Single-determinant reference in the two-orbital TDHF model: solution key

Question. Time-dependent Hartree–Fock theory (TDHF) for two electrons in two orbitals assumes that the ground state is one determinant. (a) Show where this enters. (b) Drop the assumption. (c) Derive the first correction. (d) Evaluate it for a model of the twisted ethylene π bond.

Conventions

Formulas are in atomic units. The real orbitals g and u are even and odd under exchange of the carbon sites, z runs along the bond from its midpoint, and d = ⟨g|z|u⟩. With J = (gg|uu), K = (gu|gu) > 0 and one-electron energies h_g, h_u, the orbital energies are ε_g = h_g + (gg|gg) and ε_u = h_u + 2·J − K. Put D = ε_u − ε_g and Δ = D − J + K.

In the determinant |ug⟩ the ↑ electron occupies u and the ↓ electron g. The state |σ⟩ = (|ug⟩ + σ|gu⟩)/√2 is the singlet S for σ = +1 and the triplet T for σ = −1. Relative to |gg⟩, the Slater–Condon rules give |σ⟩ the energy Δ + σK and |uu⟩ the energy

2·W = 2Δ + (gg|gg) + (uu|uu) − 2·J.

Take Δ and W positive. Symmetry leaves one coupling among these four states, ⟨uu|H|gg⟩ = K.

(a) Where the assumption enters

Define Q† = (u↑†g↑ + σu↓†g↓)/√2, so that Q†|gg⟩ = |σ⟩ and Q†|σ⟩ = σ|uu⟩. Let a real reference |0⟩, combining |gg⟩ and |uu⟩, evolve as exp(aQ† − a*Q)|0⟩. A field F(t) adds FZ to H, where Z = z₁ + z₂ = √2 d(Q + Q†) with σ = +1. Ehrenfest's theorem for Q, linearised in a and F, gives

iN da/dt = Aa + Ba* + √2 dNF,

N = ⟨0|[Q,Q†]|0⟩, A = ⟨0|[[Q,H],Q†]|0⟩, B = −⟨0|[[Q,H],Q]|0⟩,

with the field term absent for the triplet. Eliminating Im a leaves an oscillator equation for p = Re a:

d²p/dt² + ω_σ²p = −√2 d(A − B)F/N.

The induced dipole is −2√2 dNp. Hence, with singlet values in α,

ω_σ = √(A² − B²)/N, α(ω) = 4d²(A − B)/(ω_S² − ω²). (1)

The assumption enters on setting |0⟩ = |gg⟩. Then N = 1, A = Δ + σK and B = σK, so

ω_S = √[(D − J + K)(D − J + 3·K)],
ω_T = √[(D − J + K)(D − J − K)],
α(ω) = 4d²(D − J + K)/(ω_S² − ω²). (2)

Configuration interaction with single excitations (CIS) gives A itself: D − J + 2·K and D − J.

Rotating the ↑ and ↓ orbitals by opposite small angles ±λ changes the energy by 2λ²(Δ − 2·K). The determinant therefore becomes unstable at the Coulson–Fischer point Δ = 2·K, or D = J + K, where ω_T vanishes.

(b) Dropping the assumption

Diagonalising H between |gg⟩ and |uu⟩ gives the lower state

|0⟩ = cos θ|gg⟩ − sin θ|uu⟩, tan 2θ = K/W,

with energy W − R, where R = √(W² + K²). The state |σ⟩ lies above it by

Ω_σ = Δ + σK + R − W. (3)

Now Q†|0⟩ = cos θ|σ⟩ and Q|0⟩ = −σ sin θ|σ⟩. Since |0⟩ and |σ⟩ are eigenstates, the commutators give

N = cos 2θ, A = Ω_σ, B = σΩ_σ sin 2θ.

Equation (1) then returns the frequencies Ω_σ and the corrected polarizability

α_c(ω) = 4d²Ω_S(1 − K/R)/(Ω_S² − ω²). (4)

These are the full configuration interaction results within the two orbitals.

(c) First correction

Take W = Δ, as holds for the model in (d), and expand in x = K/Δ:

ω_σ/Δ = √(1 + 2σx) = 1 + σx − x²/2 + σx³/2 + O(x⁴),
Ω_σ/Δ = √(1 + x²) + σx = 1 + σx + x²/2 + O(x⁴).

Subtraction gives

Ω_σ − ω_σ = (K²/Δ)[1 − σx/2 + O(x²)]. (5)

The first correction raises both frequencies by K²/Δ. Half comes from the increase of A by K²/(2Δ), and half from N = 1 − x²/2 + O(x⁴). The second-order shift of TDHF from CIS thus has the right magnitude and the wrong sign. The series (5) converges for x < 1/2; for the triplet, the limiting branch point is the Coulson–Fischer point.

At zero frequency, (2) and (4) give

α_c(0)/α(0) = (1 + 2x)[√(1 + x²) − x]²/√(1 + x²) = 1 − 5x²/2 + O(x³). (6)

(d) Size under torsion

Take one p orbital per carbon, orthonormal and with zero differential overlap, and a hopping element −b cos φ at twist angle φ. The assumed parameters are b = 3 eV, an on-site repulsion U = 11 eV and an intersite repulsion V = 7 eV, all independent of φ. The numbers below belong to this model.

Here (gg|gg) = (uu|uu) = J = (U + V)/2, so W = Δ = 2b cos φ, and K = (U − V)/2 = 2 eV. The Coulson–Fischer angle obeys cos φ_c = K/b, giving φ_c = 48.2°.

Quantity | φ = 0 | φ = 30° | φ = φ_c
x | 0.333 | 0.385 | 1/2
Weight sin²θ of uu (%) | 2.57 | 3.34 | 5.28
ω_S (eV) | 7.75 | 6.91 | 5.66
ω_T (eV) | 3.46 | 2.49 | 0
First correction K²/Δ (eV) | 0.667 | 0.770 | 1
Full shift Ω_S − ω_S (eV) | 0.579 | 0.655 | 0.815
Full shift Ω_T − ω_T (eV) | 0.860 | 1.07 | 2.47
First correction to α(0), −5x²/2 (%) | −27.8 | −37.0 | −62.5
Full change of α(0) (%) | −17.9 | −22.1 | −31.7

For the planar bond, the first correction is 8.6% of ω_S and 19% of ω_T. At all three angles it overstates the singlet shift and the fall of α(0), and understates the triplet shift.

At φ_c, where ω_T = 0, the corrected triplet frequency is (√5 − 1)K = 2.47 eV. Since Ω_T = R − K = Δ²/(R + K) is positive whenever cos φ > 0, the model's triplet stays above its singlet ground state throughout this range. The instability at φ_c is a consequence of the single-determinant reference.

The twist angle φ runs from the planar to the perpendicular bond in the figure, which compares the TDHF frequencies (2) with the full results (3) at fixed b = 3 eV and K = 2 eV. Both TDHF curves lie below their full counterparts: ω_T falls to zero at φ_c = 48.2° and is imaginary beyond it (the real part is drawn), whereas Ω_T reaches zero only at the perpendicular geometry. In that limit ω_S vanishes too, while Ω_S tends to 2·K = 4 eV.

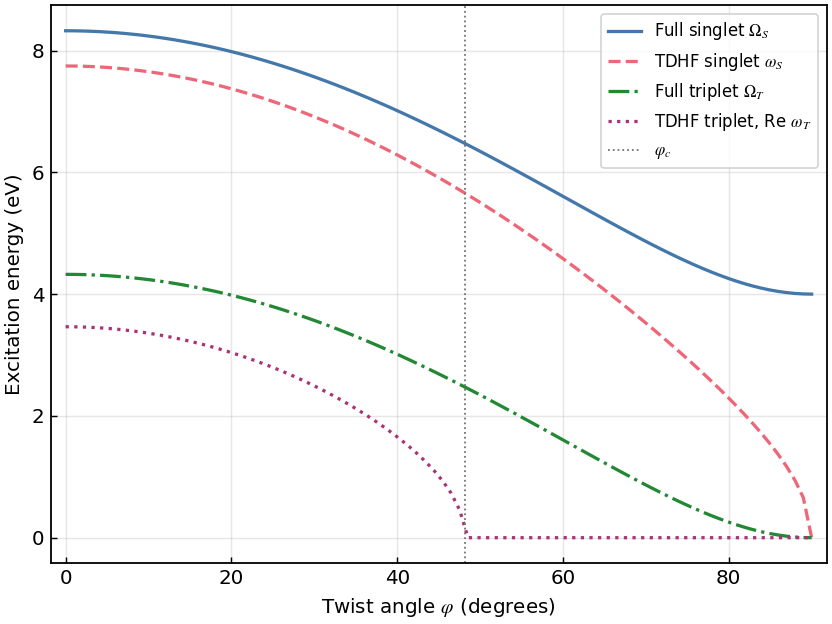

